\textbf{Question.} In Fink's excitation-retaining partitioning, the zeroth-order Hamiltonian contains every term of $H$ that conserves the numbers of electrons in the core, active and virtual orbitals, two-electron terms included. Why is a complete-active-space state an eigenfunction of this operator, and why does the first-order equation fall apart into eight independent problems? In what sense is the result ``linearised coupled cluster'', when I see no exponential anywhere? I would like a derivation and an example that I can check by hand, say a half-filled Hubbard ring with some orbitals left out of the active space.

\textbf{Answer.} The three properties follow from writing the zeroth-order Hamiltonian as the block-diagonal part of $H$, with the blocks labelled by electron numbers.

\subsection*{Premises}

Take $N$ electrons in a finite orthonormal basis of real spin orbitals, with the spin-independent Hamiltonian
\begin{equation}
H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac12\sum_{pqrs}\langle pq|rs\rangle\,a_p^\dagger a_q^\dagger a_s a_r .
\label{eq:H}
\end{equation}
Here $p$ and $r$ in $\langle pq|rs\rangle$ belong to the first electron, and the constant nuclear repulsion is omitted. Divide the spatial orbitals into core, active and virtual sets, with $M$ spin orbitals in the core.

Label each determinant by its number $k$ of core holes and its number $l$ of virtual electrons. It then has $N-M+k-l$ active electrons. Call the span of all determinants with given $(k,l)$ a sector, and let $P_{kl}$ project on it. These projectors are mutually orthogonal and sum to the identity. The sector $(0,0)$ is the complete active space.

There are two premises. First, the reference $|0\rangle$ is a real, normalised eigenvector of $H$ within the complete active space:
\begin{equation}
P_{00}|0\rangle=|0\rangle,\qquad P_{00}HP_{00}|0\rangle=E_0|0\rangle .
\label{eq:cas}
\end{equation}
Second, we work in a subspace that contains $|0\rangle$ and is mapped into itself by $H$ and by every $P_{kl}$, for example the states of one total spin and one spin projection. Within it, $E_0$ is taken to be a nondegenerate eigenvalue of the operator $H_0$ defined next.

\subsection*{The partitioning}

Let $H_0$ consist of those terms of \eqref{eq:H} that conserve all three electron numbers. It keeps $h_{pq}$ when $p$ and $q$ lie in the same set. It keeps $\langle pq|rs\rangle$ when the sets of $p,q$ match those of $r,s$, in either order. The remainder is $V=H-H_0$.

Each term of \eqref{eq:H} shifts $k$ and $l$ by definite amounts. A term with zero shifts maps every sector into itself, and any other term has no matrix element inside a sector. Therefore
\begin{equation}
H_0=\sum_{kl}P_{kl}HP_{kl},\qquad P_{kl}VP_{kl}=0 .
\label{eq:H0}
\end{equation}
Rotating the orbitals within one set leaves the projectors unchanged, so it leaves $H_0$ unchanged too.

Apply \eqref{eq:H0} to the reference. Every projector except $P_{00}$ annihilates it, and \eqref{eq:cas} gives
\begin{equation}
H_0|0\rangle=P_{00}HP_{00}|0\rangle=E_0|0\rangle,\qquad P_{00}V|0\rangle=0 .
\label{eq:eigen}
\end{equation}
Thus $|0\rangle$ is an eigenfunction of $H_0$, and its eigenvalue is the complete-active-space energy.

\subsection*{The perturbation series}

Expand the eigenvector of $H_0+\lambda V$ as $|0\rangle+\lambda|\psi_1\rangle+\lambda^2|\psi_2\rangle+\dots$ and its energy as $E_0+\lambda E_1+\lambda^2E_2+\dots$, with intermediate normalisation, $\langle0|\psi_n\rangle=0$. The physical Hamiltonian has $\lambda=1$. Equating the first and second powers of $\lambda$ gives
\begin{equation}
\begin{aligned}
(H_0-E_0)|\psi_1\rangle&=(E_1-V)|0\rangle,\\
(H_0-E_0)|\psi_2\rangle&=(E_1-V)|\psi_1\rangle+E_2|0\rangle .
\end{aligned}
\label{eq:rs}
\end{equation}
Projection on $\langle0|$ yields $E_1=\langle0|V|0\rangle$, which vanishes by \eqref{eq:eigen}, and $E_2=\langle0|V|\psi_1\rangle$. The third power gives $E_3=\langle0|V|\psi_2\rangle$ in the same way. Insert here the adjoint of the first equation, $\langle0|V=-\langle\psi_1|(H_0-E_0)$, and then use the second. The results are
\begin{equation}
E_1=0,\qquad E_2=\langle0|V|\psi_1\rangle,\qquad E_3=\langle\psi_1|V|\psi_1\rangle .
\label{eq:energies}
\end{equation}

\subsection*{The eight classes}

A term of $H$ moves at most two electrons. Acting on $|0\rangle$, it creates at most two core holes and at most two virtual electrons, so $k$ and $l$ each take the values $0,1,2$. Of these nine sectors, $(0,0)$ is absent from $V|0\rangle$ by \eqref{eq:eigen}. The other eight are the classes:

\begin{center}
\begin{tabular}{ccl}
$(k,l)$ & change in active electrons & net transfer\\ \hline
$(1,0)$ & $+1$ & core to active\\
$(0,1)$ & $-1$ & active to virtual\\
$(1,1)$ & $0$ & core to virtual\\
$(2,0)$ & $+2$ & two from core to active\\
$(0,2)$ & $-2$ & two from active to virtual\\
$(2,1)$ & $+1$ & core to active, core to virtual\\
$(1,2)$ & $-1$ & active to virtual, core to virtual\\
$(2,2)$ & $0$ & two from core to virtual
\end{tabular}
\end{center}

By \eqref{eq:H0}, $H_0$ commutes with every $P_{kl}$. Applying $P_{kl}$ to the first of equations \eqref{eq:rs} therefore gives a closed equation for $|\psi_{kl}\rangle=P_{kl}|\psi_1\rangle$ in each class:
\begin{equation}
(P_{kl}HP_{kl}-E_0)|\psi_{kl}\rangle=-|b_{kl}\rangle,\qquad |b_{kl}\rangle=P_{kl}H|0\rangle .
\label{eq:class}
\end{equation}
The second premise makes the operator on the left invertible in every sector other than $(0,0)$. Each class thus has a unique solution, and sectors without a source contribute nothing. In the sector $(0,0)$ the solution is a multiple of $|0\rangle$, which the normalisation sets to zero. Hence
\begin{equation}
E_2=-\sum_{(k,l)}\langle b_{kl}|(P_{kl}HP_{kl}-E_0)^{-1}|b_{kl}\rangle ,
\label{eq:E2}
\end{equation}
where the sum runs over the eight classes and each inverse is taken within its class. A class whose spectrum lies above $E_0$ gives a contribution that is negative or zero. Since $V$ has no diagonal blocks, $E_3$ in \eqref{eq:energies} consists of couplings between different classes.

\subsection*{Linearised coupled cluster}

Let the states $|\mu\rangle$ form an orthonormal basis of the classes, each lying in one class. Choose operators $\tau_\mu$ that raise $(k,l)$ by the labels of that class and satisfy $\tau_\mu|0\rangle=|\mu\rangle$. Write the wavefunction as $e^T|0\rangle$ with $T=\sum_\mu t_\mu\tau_\mu$. Projecting $e^{-T}He^T|0\rangle=E|0\rangle$ and keeping the terms up to first degree in $T$ gives
\begin{equation}
\langle\mu|\bigl(H+[H,T]\bigr)|0\rangle=0,\qquad E=\langle0|\bigl(H+[H,T]\bigr)|0\rangle .
\label{eq:lcc}
\end{equation}
Put $|\chi\rangle=T|0\rangle$. Equation \eqref{eq:eigen} implies $[H_0,T]|0\rangle=(H_0-E_0)|\chi\rangle$. Also $\langle0|T=0$, because an operator that raises $k$ or $l$ maps nothing into the sector $(0,0)$. Equations \eqref{eq:lcc} become
\begin{equation}
\begin{gathered}
\langle\mu|(H_0-E_0)|\chi\rangle+\langle\mu|V|0\rangle+\langle\mu|[V,T]|0\rangle=0,\\
E=E_0+\langle0|V|\chi\rangle .
\end{gathered}
\label{eq:lcc2}
\end{equation}
If $V$ is scaled by $\lambda$, the amplitudes are of order $\lambda$ and the commutator $[V,T]$ is of order $\lambda^2$. Dropping it leaves \eqref{eq:class}, so that $|\chi\rangle=|\psi_1\rangle$ and $E=E_0+E_2$. This is the sense in which second order is multireference linearised coupled cluster: it solves \eqref{eq:lcc} with $H_0$ in the commutator of the amplitude equation.

\subsection*{A Hartree--Fock reference}

Now let $|0\rangle$ be a closed-shell Hartree--Fock determinant, with its occupied orbitals as the core and no active orbitals. Then $k=l$, and the classes reduce to the single excitations $(1,1)$ and the double excitations $(2,2)$. Brillouin's theorem gives $|b_{11}\rangle=0$, so $|\psi_1\rangle$ consists of doubles.

Take $T=T_2$, the double-excitation operator, and let $|\mu\rangle$ run over the doubles. Equations \eqref{eq:lcc} then define linearised coupled-cluster doubles (LCCD). Both parts of the dropped commutator vanish. We have $\langle\mu|VT_2|0\rangle=0$ because $V$ has no block inside $(2,2)$. We have $\langle\mu|T_2V|0\rangle=0$ because $V|0\rangle$ lies in $(2,2)$ and $T_2$ raises it to $(4,4)$. Since $H_0$ and $H$ agree among the doubles, \eqref{eq:lcc2} reads
\begin{equation}
\langle\mu|(H-E_0)(1+T_2)|0\rangle=0 .
\label{eq:cepa}
\end{equation}
This is the doubles configuration-interaction equation with $E_0$ in place of the total energy, which defines the coupled electron pair approximation CEPA(0) for doubles. With a single class contributing, $E_3$ vanishes, and
\begin{equation}
E_0+E_2=E_{\mathrm{LCCD}}=E_{\mathrm{CEPA(0)}},\qquad E_3=0 .
\end{equation}

For H$_2$ in a minimal basis, let 1 and 2 denote the bonding and antibonding spatial orbitals, with $J_{ij}=\langle ij|ij\rangle$ and $K_{12}=\langle11|22\rangle$. The reference has energy $2h_{11}+J_{11}$. The one double excitation has energy $2h_{22}+J_{22}$ and couples to the reference through $K_{12}$. The orbital energies are $\varepsilon_1=h_{11}+J_{11}$ and $\varepsilon_2=h_{22}+2J_{12}-K_{12}$. Using them to eliminate $h_{11}$ and $h_{22}$ from \eqref{eq:E2} gives
\begin{equation}
E_2=-\frac{K_{12}^2}{2(\varepsilon_2-\varepsilon_1)+J_{11}+J_{22}-4J_{12}+2K_{12}} .
\end{equation}

\subsection*{The half-filled Hubbard ring}

Put two electrons of each spin on a ring of four sites, with site 5 identified with site 1 and $t,U>0$:
\begin{equation}
H=-t\sum_{j\sigma}\bigl(a^\dagger_{j+1,\sigma}a_{j\sigma}+a^\dagger_{j\sigma}a_{j+1,\sigma}\bigr)+U\sum_j n_{j\uparrow}n_{j\downarrow} .
\end{equation}
The hopping term $H_t$ has the orbitals
\begin{equation}
\begin{aligned}
c&=\tfrac12(1,1,1,1), & x&=\tfrac12(1,1,-1,-1),\\
y&=\tfrac12(1,-1,-1,1), & v&=\tfrac12(1,-1,1,-1),
\end{aligned}
\end{equation}
with energies $-2t$ for $c$, zero for $x$ and $y$, and $2t$ for $v$. Truncate the active space to two electrons in the degenerate pair $x,y$, so that $c$ is the core and $v$ is virtual.

Let $s_g(j)=\pm1$ be the sign of orbital $g$ on site $j$, and define $\rho_{g\sigma}=\sum_j s_g(j)n_{j\sigma}$. The completeness relation $\sum_g s_g(j)s_g(j')=4\delta_{jj'}$ and the value $\rho_{c\sigma}=2$ give
\begin{equation}
H=H_t+4u+uW,\qquad u=\frac U4,\qquad W=\sum_{g=x,y,v}\rho_{g\uparrow}\rho_{g\downarrow} .
\end{equation}
Multiplying an orbital by a sign pattern gives another orbital. Thus $\rho_x$ exchanges $c\leftrightarrow x$ and $y\leftrightarrow v$, $\rho_y$ exchanges $c\leftrightarrow y$ and $x\leftrightarrow v$, and $\rho_v$ exchanges $c\leftrightarrow v$ and $x\leftrightarrow y$.

Write $pq=-qp$ for the same-spin pair $a_p^\dagger a_q^\dagger$. A one-electron operator acts on each factor in turn; for example, $\rho_x(cy)=xy+cv$. In terms of
\begin{equation}
A_\pm=\frac{cx\pm yv}{\sqrt2},\qquad B_\pm=\frac{cy\pm xv}{\sqrt2},\qquad C_\pm=\frac{cv\pm xy}{\sqrt2},
\end{equation}
the three operators act as
\begin{equation}
\rho_x:\ B_+\leftrightarrow C_+,\qquad \rho_y:\ A_+\leftrightarrow C_-,\qquad \rho_v:\ A_-\leftrightarrow B_- ,
\label{eq:partners}
\end{equation}
each with a factor 2, and each annihilates the other four combinations.

Let $|Q;Q'\rangle$ be the state with spin-up pair $Q$ standing to the left of spin-down pair $Q'$, and abbreviate $[Q]=|Q;Q\rangle$. Then $W[Q]$ is 4 times the corresponding state of the partner of $Q$ in \eqref{eq:partners}. Define
\begin{equation}
\begin{aligned}
|0\rangle&=\bigl(|cx;cx\rangle-|cy;cy\rangle\bigr)/\sqrt2,\\
|D\rangle&=\bigl(|yv;yv\rangle-|xv;xv\rangle\bigr)/\sqrt2,\\
|X\rangle&=|cx;yv\rangle+|yv;cx\rangle-|cy;xv\rangle-|xv;cy\rangle,\\
|Y\rangle&=|cv;xy\rangle+|xy;cv\rangle .
\end{aligned}
\end{equation}
The reference $|0\rangle$ is a singlet made of two closed-shell determinants of equal weight. The states $|X\rangle$ and $|Y\rangle$ lie in class $(1,1)$, and $|D\rangle$ lies in class $(2,2)$. With $|Z\rangle=\sqrt2\,(|0\rangle+|D\rangle)$, substitution gives
\begin{equation}
\begin{aligned}
|Z\rangle&=[A_+]+[A_-]-[B_+]-[B_-], & W|Z\rangle&=2|X\rangle-4|Y\rangle-2|Z\rangle,\\
|X\rangle&=[A_+]-[A_-]-[B_+]+[B_-], & W|X\rangle&=-2|X\rangle-4|Y\rangle+2|Z\rangle,\\
|Y\rangle&=[C_+]-[C_-], & W|Y\rangle&=-2|X\rangle-2|Z\rangle .
\end{aligned}
\end{equation}
The difference $|0\rangle-|D\rangle$ consists of products of $A_+$ with $A_-$ and of $B_+$ with $B_-$. Each $\rho_g$ annihilates at least one factor of such a product, so $W|0\rangle=W|D\rangle$. With the normalised state $|S\rangle=(|X\rangle-2|Y\rangle)/\sqrt{12}$ we obtain
\begin{equation}
\begin{aligned}
W|0\rangle=W|D\rangle&=-|0\rangle+\sqrt6\,|S\rangle-|D\rangle,\\
W|S\rangle&=\sqrt6\,|0\rangle+2|S\rangle+\sqrt6\,|D\rangle .
\end{aligned}
\end{equation}
The states $|0\rangle,|S\rangle,|D\rangle$ have hopping energies $-4t,0,4t$. They therefore span an invariant subspace, in which
\begin{equation}
H=\begin{pmatrix}-4t+3u&\sqrt6\,u&-u\\ \sqrt6\,u&6u&\sqrt6\,u\\ -u&\sqrt6\,u&4t+3u\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The three states belong to different sectors, so $H_0$ is the diagonal of this matrix. Both premises hold, with $E_0=-4t+3u$ and the positive gaps $4t+3u$ and $8t$. Six of the eight classes have no source, and \eqref{eq:class} gives for the other two
\begin{equation}
|\psi_1\rangle=-\frac{\sqrt6\,u}{4t+3u}\,|S\rangle+\frac{u}{8t}\,|D\rangle .
\end{equation}
Equations \eqref{eq:energies} then yield
\begin{equation}
E_2=-\frac{6u^2}{4t+3u}-\frac{u^2}{8t},\qquad E_3=-\frac{3u^3}{2t(4t+3u)} .
\end{equation}
The third-order term is twice the product of the two amplitudes and the coupling $\sqrt6\,u$ between the classes. The eigenvalues of \eqref{eq:matrix} itself are the roots of
\begin{equation}
E^3-12uE^2+(32u^2-16t^2)E+96t^2u=0 .
\label{eq:cubic}
\end{equation}

For the numerical illustration, assume the model parameters $t=1$ eV and $U=3$ eV. The lowest root $E_{\mathrm g}$ of \eqref{eq:cubic} then coincides with the lowest eigenvalue of $H$ among all 36 determinants with two electrons of each spin. Class $(1,1)$ contributes $-0.5400$ eV to $E_2$, class $(2,2)$ contributes $-0.0703$ eV, and $E_3=-0.101$ eV.

\begin{center}
\begin{tabular}{lcc}
 & energy (eV) & difference from $E_{\mathrm g}$ (eV)\\ \hline
$E_0$ & $-1.750$ & $0.674$\\
$E_0+E_2$ & $-2.360$ & $0.064$\\
$E_0+E_2+E_3$ & $-2.462$ & $-0.037$\\
$E_{\mathrm g}$ & $-2.424$ & $0$
\end{tabular}
\end{center}

In this model, second order recovers 90.5\% of the energy $E_{\mathrm g}-E_0$ missing from the truncated active space. Adding the coupling between the classes at third order gives 105.5\%. That sum is closer to $E_{\mathrm g}$ but lies below it, so the partial sums of the series are not in general upper bounds on the ground-state energy.

Compared with the exact energy $E_{\mathrm g}$, the second-order sum lies too high and the third-order sum too low over the whole range of $U$ plotted, with $t=1$ eV held fixed. Both errors vanish as $U\to0$. Third order is the more accurate at weak repulsion, including the value $U=3$ eV of the table, but at strong repulsion it overshoots by more than the second-order error that it corrects.

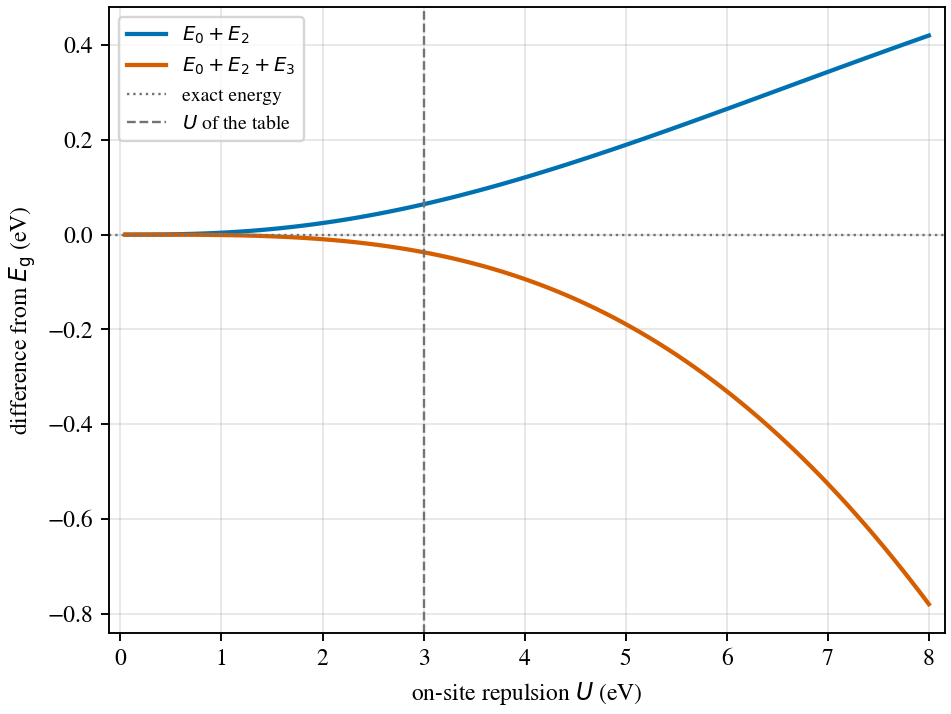

